\section*{Does the parabolic tunnelling factor survive a barrier of finite height?}

\textbf{Question.} For hydrogen transfer on a surface I was given the tunnelling factor
\begin{equation}
\kappa_0=\frac{u/2}{\sin(u/2)},\qquad u=\frac{\hbar\omega_b}{k_BT},
\end{equation}
which diverges at $T_c=\hbar\omega_b/(2\pi k_B)$. The derivation treats the barrier as an inverted parabola, however far down the proton tunnels. I want to use the factor for water dissociation on Cu(111) at 300 K. Where exactly does the parabola enter, and how much does the answer change if the barrier flattens out into reactants and products?

\bigskip
\textbf{Answer.} It enters through the energy dependence of the transmission probability. For the model below, the first correction lowers $\kappa_0$ by 7.4\% at 300 K.

\textbf{Where the parabola enters.} Take one-dimensional motion with thermally distributed reactants. Let $V_0$ be the barrier height above the reactants, and $\omega_b$ the magnitude of the imaginary angular frequency at the top. Dividing the quantum flux by the classical flux gives
\begin{equation}
\kappa=\frac{1}{k_BT}\int P(E)\,e^{-(E-V_0)/k_BT}\,dE=u\int P\,e^{uy}\,dy,\qquad y=\frac{V_0-E}{\hbar\omega_b}.
\end{equation}
An inverted parabola has $P=f(y)=1/(1+e^{2\pi y})$, and its energies run from $-\infty$ to $\infty$. For $0<u<2\pi$, integration by parts then gives
\begin{equation}
\kappa_0(u)=-\int_{-\infty}^{\infty}f'(y)\,e^{uy}\,dy=\frac{u/2}{\sin(u/2)} .
\end{equation}
The assumption is the exponent $2\pi y$, linear in energy at every depth.

\textbf{Dropping it.} Replace the parabola by a symmetric barrier with the same curvature at the top and a finite height:
\begin{equation}
V(x)=\frac{V_0}{\cosh^2(x/L)},\qquad m\omega_b^2=\frac{2V_0}{L^2}.
\end{equation}
Here $m$ is the constant mass along the path. Energies now start at $E=0$, so $y\le v$ with $v=V_0/\hbar\omega_b$. For $v>1/4$ the Schr\"odinger equation gives the known transmission probability
\begin{equation}
P=\frac{\sinh^2B}{\sinh^2B+\cosh^2A},\quad A=\frac{\pi}{2}\sqrt{16v^2-1},\quad B=2\pi v\sqrt{1-y/v}.
\end{equation}
At fixed $y$ and large $v$, up to exponentially small terms, $P=1/(1+e^{2(A-B)})$. Expanding both square roots,
\begin{equation}
2(A-B)=2\pi y+\frac{\pi}{2v}\left(y^2-\frac14\right)+O(v^{-2}).
\end{equation}
The $y^2$ term comes from the changed shape below and above the top. The $-1/4$ is a quantum term of the same order in $1/v$, so both must be kept. Since $f'=-2\pi f(1-f)$, the probability changes by
\begin{equation}
\delta P=\frac{1}{4v}\left(y^2-\frac14\right)f'(y).
\end{equation}
At fixed $u$ between 0 and $2\pi$, $f'e^{uy}$ decays exponentially on both sides, so extending the integral of $\delta P$ to infinity costs exponentially little. Each factor $y^2$ under the integral becomes two derivatives with respect to $u$:
\begin{equation}
\delta\kappa=-\frac{u}{4v}\left(\kappa_0''-\frac{\kappa_0}{4}\right).
\end{equation}
With $s=u/2$, differentiation and division by $\kappa_0$ give
\begin{equation}
\boxed{\;\frac{\delta\kappa}{\kappa_0}=\frac{\hbar\omega_b}{4V_0}\,\cot s\,\bigl(1-s\cot s\bigr)\;}
\end{equation}

\textbf{Reading the sign.} On $0<s<\pi$, $\sin s-s\cos s$ is positive, because it starts at zero and has derivative $s\sin s$. Hence $1-s\cot s>0$, and the sign is that of $\cot s$. The correction raises the factor above $2T_c$, vanishes at $2T_c$, and lowers the factor between $T_c$ and $2T_c$. For small $u$ it tends to $u\hbar\omega_b/(24V_0)$.

\textbf{Size at 300 K.} As a model of O--H bond breaking on Cu(111), I use this symmetric barrier with assumed values $\hbar\omega_b=$ 120 meV and $V_0=$ 1.2 eV. The numbers therefore belong to the model. They give $T_c=$ 222 K and $u=$ 4.64, so 300 K lies between $T_c$ and $2T_c$.

\begin{center}
\begin{tabular}{lc}
Treatment & $\kappa$ \\
\hline
Parabola, $\kappa_0$ & 3.17 \\
With first correction, $\kappa_0+\delta\kappa$ & 2.94 \\
Full integral with $P$ above & 2.99
\end{tabular}
\end{center}

The full integral lies 5.7\% below the parabolic value. The first correction has the right sign and brings the estimate closer to the full result.

\textbf{What happens at $T_c$.} Near $s=\pi$ the relative correction behaves as
\begin{equation}
\frac{\delta\kappa}{\kappa_0}\simeq-\frac{\pi}{4v(\pi-s)^2}.
\end{equation}
It grows without bound, so the first-order formula cannot be carried through $T_c$. The full integral can. Because $P\le1$ and $E\ge0$,
\begin{equation}
\kappa\le\frac{1}{k_BT}\int_0^\infty e^{-(E-V_0)/k_BT}\,dE=e^{V_0/k_BT},
\end{equation}
which is finite at every $T>0$. The divergence at $T_c$ thus comes from the parabola's bottomless sides and is absent for this finite barrier.

The first-order formula already fails on the way down to $T_c$, as the three treatments of $\kappa$ show when plotted against temperature above $T_c$, with $\hbar\omega_b=$ 120 meV and $V_0=$ 1.2 eV held fixed. At 300 K the corrected curve is still close to the full integral, but on further cooling it turns downwards while the full integral keeps rising. The parabolic factor rises more steeply than the full integral as $T_c$ is approached.

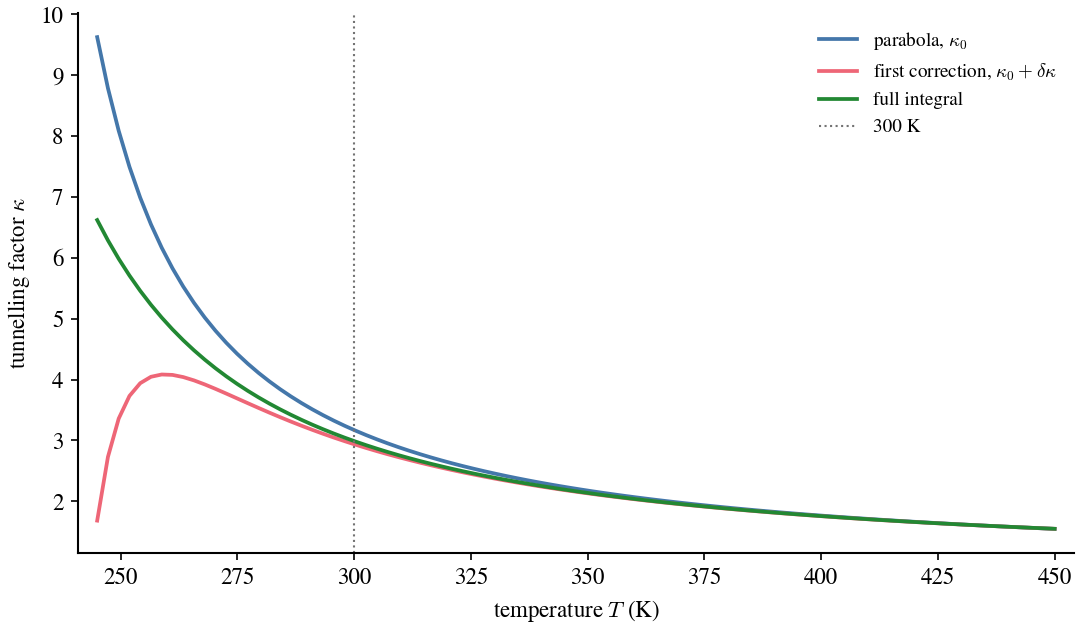

